\section*{Asperity contacts from the noise of the polishing drag}

\subsection*{Problem}

A hard pad slides at constant speed under a 100 mm sapphire wafer. A load cell records the total shear force $F(t)$ along the sliding direction. The values below were made for this exercise and rounded as data are. $S(\nu)$ is the one-sided power density of the force fluctuation at frequency $\nu>0$, so that its integral over all positive frequencies is the variance of $F$.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Relative standard error \\
\hline
mean force $\bar F$ & 70.4 N & 1\% \\
$S_h=S(\nu_1/2)$ & 5.02 mN$^2$/Hz & 3\% \\
$S_1=S(\nu_1)$ & 4.12 mN$^2$/Hz & 3\% \\
$S_2=S(2\nu_1)$ & 1.55 mN$^2$/Hz & 3\% \\
\end{tabular}
\end{center}

Here $\nu_1$ is 6 kHz. The four errors are independent. The recorded spectrum has no zero between zero frequency and $2\nu_1$. The load cell has a flat response over this band, and its background noise has been subtracted.

Find the force $f_0$ of one asperity contact, its duration $T$, the rate $r$ at which contacts begin on the whole wafer, and the mean number $n$ of simultaneous contacts. Use $\bar F$, $S_1$ and $S_2$ for the inference, and keep $S_h$ as a test.

\subsection*{Model}

Each contact adds a rectangular force pulse of height $f_0$ and duration $T$. Contacts begin independently at constant mean rate $r$, so the number of starts in any time interval is Poisson distributed, and the numbers in disjoint intervals are independent.

The contacts present at time $t$ are those that began during the preceding time $T$. Their number $N(t)$ has mean and variance $n=rT$. With $F=f_0N$,
\begin{equation}
\bar F=rf_0T,\qquad \sigma_F^2=rf_0^2T,\qquad \frac{\sigma_F}{\bar F}=\frac{1}{\sqrt n}.
\end{equation}

For two times separated by $\tau$, with $0\le\tau<T$, the two start windows overlap for a time $T-\tau$. Only starts in the overlap are counted in both numbers, so the covariance of the force is $C(\tau)=rf_0^2(T-\tau)$. It vanishes for $\tau\ge T$. The one-sided density is four times the cosine integral of $C$ over positive $\tau$:
\begin{equation}
S(\nu)=4rf_0^2\int_0^T(T-\tau)\cos(2\pi\nu\tau)\,d\tau
=\frac{2rf_0^2\,[1-\cos(2\pi\nu T)]}{2\pi^2\nu^2}.
\end{equation}
Since $1-\cos(2\pi\nu T)=2\sin^2(\pi\nu T)$,
\begin{equation}
S(\nu)=S_0\left[\frac{\sin(\pi\nu T)}{\pi\nu T}\right]^2,\qquad S_0=2rf_0^2T^2.
\end{equation}

\subsection*{Inversion}

\textbf{Step 1: duration.} Let $x=\pi\nu_1T$. Doubling the frequency doubles the argument, and $\sin 2x=2\sin x\cos x$ gives
\begin{equation}
\frac{S_2}{S_1}=\left[\frac{\sin 2x}{2\sin x}\right]^2=\cos^2x.
\end{equation}
The first zero of the model spectrum is at $\nu=1/T$. Because the record has no zero up to $2\nu_1$, we have $2\nu_1<1/T$, hence $0<x<\pi/2$. This selects one root:
\begin{equation}
x=\arccos\sqrt{S_2/S_1},\qquad T=\frac{x}{\pi\nu_1}.
\end{equation}
The data give $x=$ 0.910 and $T=$ 48.3 $\mu$s.

\textbf{Step 2: low-frequency density.} With $\sin^2x=1-S_2/S_1$,
\begin{equation}
S_0=S_1\frac{x^2}{\sin^2x}=\frac{S_1^2x^2}{S_1-S_2},
\end{equation}
which is 5.48 mN$^2$/Hz.

\textbf{Step 3: rate, number and force.} The mean obeys $\bar F^2=r^2f_0^2T^2=rS_0/2$. Therefore
\begin{equation}
r=\frac{2\bar F^2}{S_0},\qquad n=rT=\frac{2\bar F^2(S_1-S_2)}{\pi\nu_1xS_1^2},\qquad f_0=\frac{\bar F}{n}.
\end{equation}

\subsection*{How data errors carry through}

Write $\delta_F$, $\delta_1$ and $\delta_2$ for small relative errors of $\bar F$, $S_1$ and $S_2$, and keep first order. Differentiating $\cos^2x=S_2/S_1$ gives $-2\tan x\,dx=(\delta_2-\delta_1)$, so
\begin{equation}
\frac{dT}{T}=\kappa(\delta_1-\delta_2),\qquad \kappa=\frac{1}{2x\tan x}.
\end{equation}
Let $q=S_2/(S_1-S_2)$. The relative error of $S_1-S_2$ is $(1+q)\delta_1-q\delta_2$. Inserting this in the formula for $S_0$ yields
\begin{equation}
\frac{dS_0}{S_0}=(1+\beta)\delta_1-\beta\delta_2,\qquad \beta=2\kappa-q.
\end{equation}
The remaining parameters follow from Step 3:
\begin{equation}
\frac{dr}{r}=2\delta_F-(1+\beta)\delta_1+\beta\delta_2,
\end{equation}
\begin{equation}
\frac{dn}{n}=2\delta_F-(1+\gamma)\delta_1+\gamma\delta_2,\qquad \gamma=\kappa-q,
\end{equation}
\begin{equation}
\frac{df_0}{f_0}=\delta_F-\frac{dn}{n}=-\delta_F+(1+\gamma)\delta_1-\gamma\delta_2.
\end{equation}

Let $u_F$ be the relative standard error of $\bar F$ and $u_S$ that of each spectral density. Independent errors add in quadrature:
\begin{equation}
u_T^2=2\kappa^2u_S^2,\qquad
u_r^2=4u_F^2+[(1+\beta)^2+\beta^2]u_S^2,
\end{equation}
\begin{equation}
u_n^2=4u_F^2+[(1+\gamma)^2+\gamma^2]u_S^2,\qquad
u_{f_0}^2=u_F^2+[(1+\gamma)^2+\gamma^2]u_S^2.
\end{equation}
Here $\kappa=$ 0.426, $\beta=$ 0.250 and $\gamma=$ −0.177. The relative fluctuation $n^{-1/2}$ has relative error $u_n/2$.

\begin{center}
\begin{tabular}{lll}
Inferred quantity & Value & Relative standard error \\
\hline
duration $T$ & 48.3 $\mu$s & 1.8\% \\
start rate $r$ & 1.81 ns$^{-1}$ & 4.3\% \\
contact number $n$ & 8.74 × 10⁴ & 3.2\% \\
contact force $f_0$ & 0.805 mN & 2.7\% \\
$\sigma_F/\bar F=n^{-1/2}$ & 0.338\% & 1.6\% \\
\end{tabular}
\end{center}

The rms force fluctuation is 0.238 N. Divided by the area of the wafer face, the contact number corresponds to 1110 contacts per cm$^2$.

In $u_n^2$ the spectral term exceeds the mean-force term for these data. Halving $u_S$ therefore reduces the error of $n$ more than halving $u_F$ does.

An additional calibration error common to the whole force record behaves differently. If the gain is too high by a small fraction $g$, then $\delta_F=g$ and $\delta_1=\delta_2=2g$. The formulas above give zero error in $T$, $r$ and $n$, and an error $g$ in $f_0$. Contact counting by this route is thus insensitive to the force gain, while the force per contact inherits its full error.

\subsection*{Test with the unused reading}

Applying the doubling relation between $\nu_1/2$ and $\nu_1$ gives $S_1/S_h=\cos^2(x/2)$. Since $2\cos^2(x/2)=1+\cos x$, the predicted density is
\begin{equation}
S_p=\frac{2S_1}{1+\sqrt{S_2/S_1}}.
\end{equation}
Its relative error is $(1+\eta)\delta_1-\eta\delta_2$, where
\begin{equation}
\eta=\frac{\sqrt{S_2/S_1}}{2\left(1+\sqrt{S_2/S_1}\right)}.
\end{equation}
The logarithmic discrepancy $\Delta=\ln(S_h/S_p)$ then has standard error
\begin{equation}
u_\Delta=u_S\sqrt{1+(1+\eta)^2+\eta^2}.
\end{equation}
The prediction is 5.11 mN$^2$/Hz, against the reading of 5.02 mN$^2$/Hz. This gives $\Delta=$ −0.017 with $u_\Delta=$ 0.047. The discrepancy lies within one standard error, so the third spectral reading is consistent with the rectangular-pulse model and the inferred duration.

The unused reading $S_h$ lies just below the model curve that passes through $S_1$ and $S_2$, and the first zero of the curve falls beyond all three readings. The curve is $S(\nu)$ for rectangular pulses, with $S_0=$ 5.48 mN$^2$/Hz and $T=$ 48.3 $\mu$s held at their inferred values.

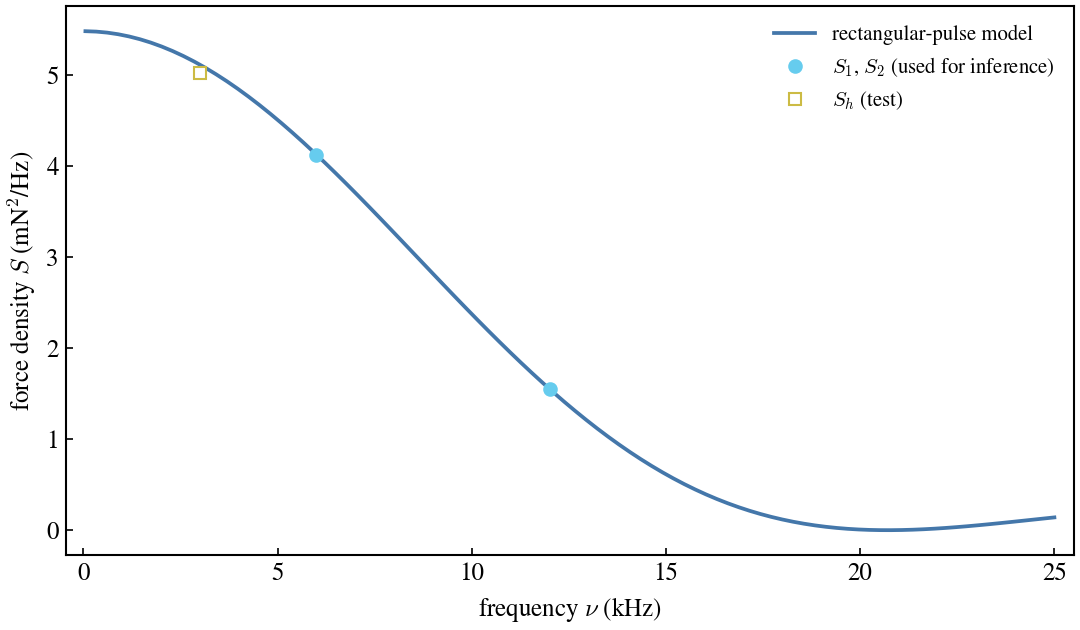

